## Dose when the surface takes up boron at a finite rate

A silicon wafer is held at 950 °C in dilute B$_2$H$_6$. In the model used here, boron enters through the surface $x=0$ and diffuses into the solid, which fills $x>0$. Let $C(x,t)$ be the number of boron atoms per volume, and let $C_s(t)=C(0,t)$. The net flux into the solid, in boron atoms per area and time, is

$$J(t)=h\,[C^*-C_s(t)].$$

Here $C^*$ is the boron concentration in the solid at which the net flux vanishes. The transfer coefficient $h$ refers to concentrations in the solid and has the unit of a velocity. With constant $D$, $h$ and $C^*$ and an initially boron-free solid, the problem is

$$\frac{\partial C}{\partial t}=D\frac{\partial^2 C}{\partial x^2},\qquad C(x,0)=0,\qquad C(\infty,t)=0,$$

$$-D\left.\frac{\partial C}{\partial x}\right|_{x=0}=h\,(C^*-C_s).$$

The dose is $Q(t)=\int_0^\infty C\,dx$. Integrating the diffusion equation over $x$, with vanishing gradient at large depth, gives the balance

$$\frac{dQ}{dt}=h\,(C^*-C_s),\qquad Q(0)=0.$$

The result to be derived is

$$\boxed{Q(t)=C^*\left\{2\sqrt{\frac{Dt}{\pi}}-\frac{D}{h}\left[1-e^{h^2t/D}\,\mathrm{erfc}\!\left(h\sqrt{\frac{t}{D}}\right)\right]\right\}}$$

## Derivation 1: Laplace transform in time

Write $\bar f(s)=\int_0^\infty e^{-st}f(t)\,dt$. Since $C$ starts at zero, the diffusion equation becomes

$$D\,\frac{d^2\bar C}{dx^2}=s\,\bar C.$$

The solution that vanishes at large depth is $\bar C=A\,e^{-x\sqrt{s/D}}$, where $A=\bar C_s$. The surface condition then reads

$$\sqrt{Ds}\,A=h\left(\frac{C^*}{s}-A\right)\quad\Rightarrow\quad A=\frac{hC^*}{s\,(h+\sqrt{Ds})}.$$

The transformed balance is $s\bar Q=h(C^*/s-A)$. By the surface condition its right side equals $\sqrt{Ds}\,A$. With $k=h/\sqrt D$ this gives

$$\bar Q=\sqrt{\frac{D}{s}}\,A=\frac{hC^*}{s^{3/2}(\sqrt s+k)}.$$

Partial fractions in $\sqrt s$ separate this into three terms:

$$\frac{1}{s^{3/2}(\sqrt s+k)}=\frac{1}{k\,s^{3/2}}-\frac{1}{k^2 s}+\frac{1}{k^2\sqrt s\,(\sqrt s+k)}.$$

To confirm the split, put the right side over the denominator $k^2s^{3/2}(\sqrt s+k)$. The numerator is $k(\sqrt s+k)-\sqrt s(\sqrt s+k)+s=k^2$.

The first two terms have the inverses

$$\frac{1}{s^{3/2}}\;\to\;2\sqrt{\frac t\pi},\qquad \frac1s\;\to\;1.$$

For the third, consider $g(t)=e^{k^2t}\,\mathrm{erfc}(k\sqrt t)$. It has $g(0)=1$, and differentiation gives

$$\frac{dg}{dt}=k^2g-\frac{k}{\sqrt{\pi t}}.$$

The transform of $1/\sqrt{\pi t}$ is $1/\sqrt s$. Therefore, for $s>k^2$,

$$s\bar g-1=k^2\bar g-\frac{k}{\sqrt s}\quad\Rightarrow\quad \bar g=\frac{1-k/\sqrt s}{s-k^2}=\frac{1}{\sqrt s\,(\sqrt s+k)}.$$

This is the third term without its factor $1/k^2$. Collecting the three inverses yields

$$Q=hC^*\left[\frac{2}{k}\sqrt{\frac t\pi}-\frac{1}{k^2}+\frac{1}{k^2}\,e^{k^2t}\,\mathrm{erfc}(k\sqrt t)\right].$$

Since $h/k=\sqrt D$ and $h/k^2=D/h$, this is the boxed result.

## Derivation 2: an auxiliary concentration and a dose equation

The second route stays in the time domain. Define

$$\psi(x,t)=C-\frac{D}{h}\frac{\partial C}{\partial x}.$$

Because $D$ and $h$ are constant, $\psi$ obeys the same diffusion equation as $C$. It starts at zero for $x>0$ and vanishes at large depth. The surface condition, divided by $h$ and rearranged, says

$$\psi(0,t)=C^*.$$

The finite-transfer problem for $C$ has thus become a fixed-surface problem for $\psi$.

Set $\psi=C^*f(\eta)$ with $\eta=x/(2\sqrt{Dt})$. The diffusion equation gives $f''+2\eta f'=0$, with $f(0)=1$ and $f(\infty)=0$. Hence $f'$ is proportional to $e^{-\eta^2}$, and

$$\psi=C^*\,\mathrm{erfc}\!\left(\frac{x}{2\sqrt{Dt}}\right).$$

Now integrate $\psi$ over depth in two ways. From its definition,

$$\int_0^\infty\psi\,dx=Q-\frac Dh\,[C(\infty,t)-C_s]=Q+\frac Dh\,C_s.$$

From the explicit solution, integration by parts gives $\int_0^\infty\mathrm{erfc}\,\eta\,d\eta=1/\sqrt\pi$, so that

$$\int_0^\infty\psi\,dx=2C^*\sqrt{\frac{Dt}{\pi}}.$$

The balance supplies $C_s=C^*-(1/h)\,dQ/dt$. Equating the two integrals and eliminating $C_s$ leaves an ordinary differential equation for the dose:

$$\frac{D}{h^2}\frac{dQ}{dt}-Q=\frac{C^*D}{h}-2C^*\sqrt{\frac{Dt}{\pi}}.$$

Use the scaled variables $\tau=h^2t/D$ and $q=hQ/(C^*D)$:

$$\frac{dq}{d\tau}-q=1-2\sqrt{\frac\tau\pi},\qquad q(0)=0.$$

Multiplying by $e^{-\tau}$ and integrating from zero gives

$$q=e^\tau\int_0^\tau e^{-u}\left(1-2\sqrt{\frac u\pi}\right)du.$$

The first part of the integral is $1-e^{-\tau}$. The second follows by parts:

$$\int_0^\tau2\sqrt{\frac u\pi}\,e^{-u}du=-2\sqrt{\frac\tau\pi}\,e^{-\tau}+\int_0^\tau\frac{e^{-u}}{\sqrt{\pi u}}\,du=-2\sqrt{\frac\tau\pi}\,e^{-\tau}+\mathrm{erf}\sqrt\tau.$$

Subtracting it from the first part and multiplying by $e^\tau$,

$$q=2\sqrt{\frac\tau\pi}-1+e^\tau\,\mathrm{erfc}\sqrt\tau.$$

Multiplication by $C^*D/h$ restores the boxed result.

## Early and late dose

Let $z=h\sqrt{t/D}$ and $w(z)=e^{z^2}\mathrm{erfc}\,z$. Comparing the balance with the derivative of $Q$ gives $C^*-C_s=C^*w$.

**Early times.** The equation $dw/d\tau=w-1/\sqrt{\pi\tau}$ with $w=1$ at $\tau=0$ gives $w=1-2\sqrt{\tau/\pi}+O(\tau)$. Integrating $dq/d\tau=w$ then yields

$$Q=hC^*t\left[1-\frac{4}{3\sqrt\pi}\,h\sqrt{\frac tD}+O\!\left(\frac{h^2t}{D}\right)\right].$$

The leading term contains $h$ but not $D$: the initial uptake is set by surface transfer.

**Late times.** A surface fixed at $C^*$ would give the dose $Q_0=2C^*\sqrt{Dt/\pi}$. The deficit against it is

$$\Delta Q=Q_0-Q=\frac{C^*D}{h}\,[1-w(z)].$$

For $z>0$, inserting the factor $u/z\ge1$ under the integral for erfc gives

$$\mathrm{erfc}\,z<\frac{2}{\sqrt\pi}\int_z^\infty\frac uz\,e^{-u^2}du=\frac{e^{-z^2}}{z\sqrt\pi},\qquad\text{so}\qquad 0<w(z)<\frac{1}{z\sqrt\pi}.$$

It follows that $dw/dz=2zw-2/\sqrt\pi<0$. The deficit therefore rises steadily and tends to

$$\Delta Q\to\frac{C^*D}{h}.$$

This is the boron content of a layer of thickness $D/h$ at concentration $C^*$. The relative deficit $\Delta Q/Q_0$ is less than $\sqrt\pi/(2z)$ and tends to zero.

The plot below shows the scaled dose $q=hQ/(C^*D)$ against $z$, together with the early limit $hC^*t$ and the fixed-surface dose $Q_0$ in the same scaling; in these variables the curves hold for any constant $D$, $h$ and $C^*$. The full result stays below both lines, leaving the first and approaching the second around their crossing at $z=2/\sqrt\pi\approx$ 1.13.

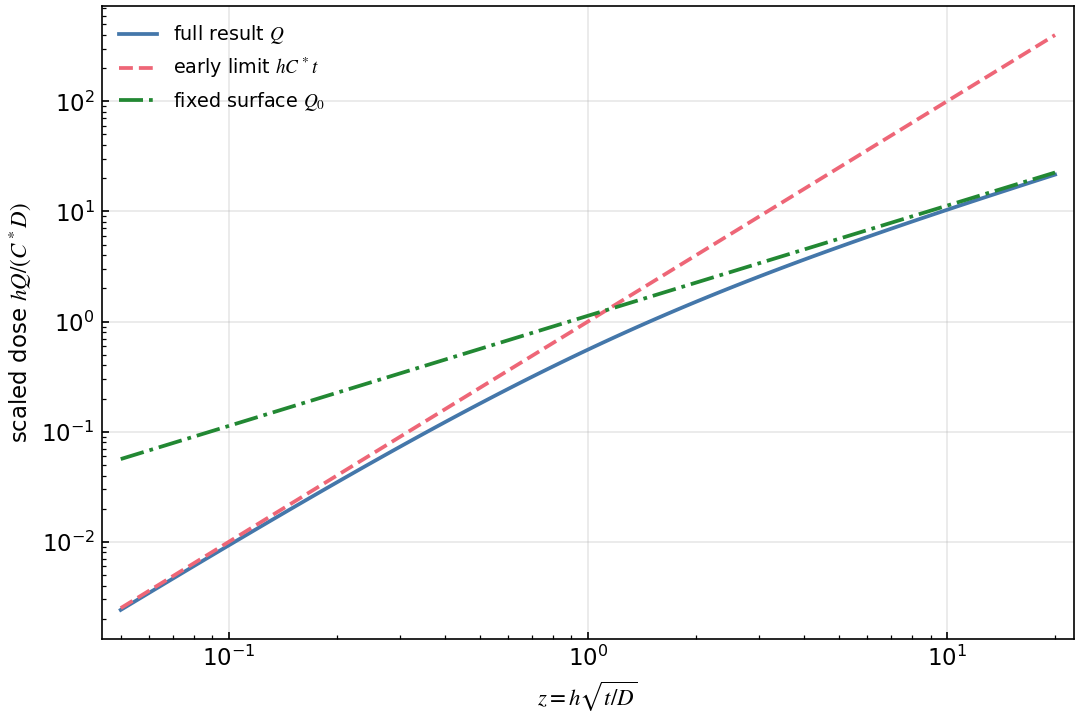

## Worked example at the furnace temperature

For a model wafer at 950 °C, take the assumed values $D=$ 5 × 10⁻¹⁵ cm$^2$/s, $h=$ 2 × 10⁻⁹ cm/s and $C^*=$ 10²⁰ cm$^{-3}$. The length $D/h$ is 25 nm, and the limiting deficit is 2.50 × 10¹⁴ cm$^{-2}$. The numbers below belong to this model.

| Time (s) | $z$ | $Q_0$ (cm$^{-2}$) | $Q$ (cm$^{-2}$) | $\Delta Q$ (cm$^{-2}$) | $\Delta Q/Q_0$ (%) |
|---|---|---|---|---|---|
| 600 | 0.693 | 1.95 × 10¹⁴ | 7.76 × 10¹³ | 1.18 × 10¹⁴ | 60.3 |
| 1800 | 1.20 | 3.39 × 10¹⁴ | 1.83 × 10¹⁴ | 1.55 × 10¹⁴ | 45.9 |
| 7200 | 2.40 | 6.77 × 10¹⁴ | 4.82 × 10¹⁴ | 1.95 × 10¹⁴ | 28.9 |

Down the table the deficit grows in atoms per area but falls as a fraction of $Q_0$.

**Correcting the time.** Suppose a recipe of duration $t$ was computed for a fixed surface concentration. The time $t_1$ that delivers the same dose with finite $h$ satisfies $Q(t_1)=Q_0(t)$. Inserting the result and dividing by $2C^*\sqrt{D/\pi}$ gives

$$\sqrt{t_1}=\sqrt t+\frac{\sqrt{\pi D}}{2h}\,[1-w(z_1)],\qquad z_1=h\sqrt{\frac{t_1}{D}}.$$

For $t=$ 1800 s, the numerical root is $t_1=$ 4250 s. Dropping $w(z_1)$, which is positive, gives the upper bound 5440 s without solving an equation.

## What each route assumes

Both routes use the same physical premises: one-dimensional diffusion in a semi-infinite solid, constant $D$, $h$ and $C^*$, no boron at the start, a surface flux linear in $C_s$, and no loss or production of boron inside the solid.

**Derivation 1** also assumes that $C$ and its surface flux have Laplace transforms, and that the transform may be exchanged with the depth derivatives. Vanishing concentration at large depth removes the growing exponential. The return to the time domain rests on the uniqueness of the inverse transform for continuous functions.

**Derivation 2** also assumes that $C$ is smooth enough inside the solid for its depth derivative to obey the diffusion equation. It takes $\psi$ to be bounded, so that the fixed-surface problem has one solution. The depth integrals must converge, and the condition $Q(0)=0$ fixes the constant in the dose equation. This route needs neither a transform nor the full profile $C(x,t)$.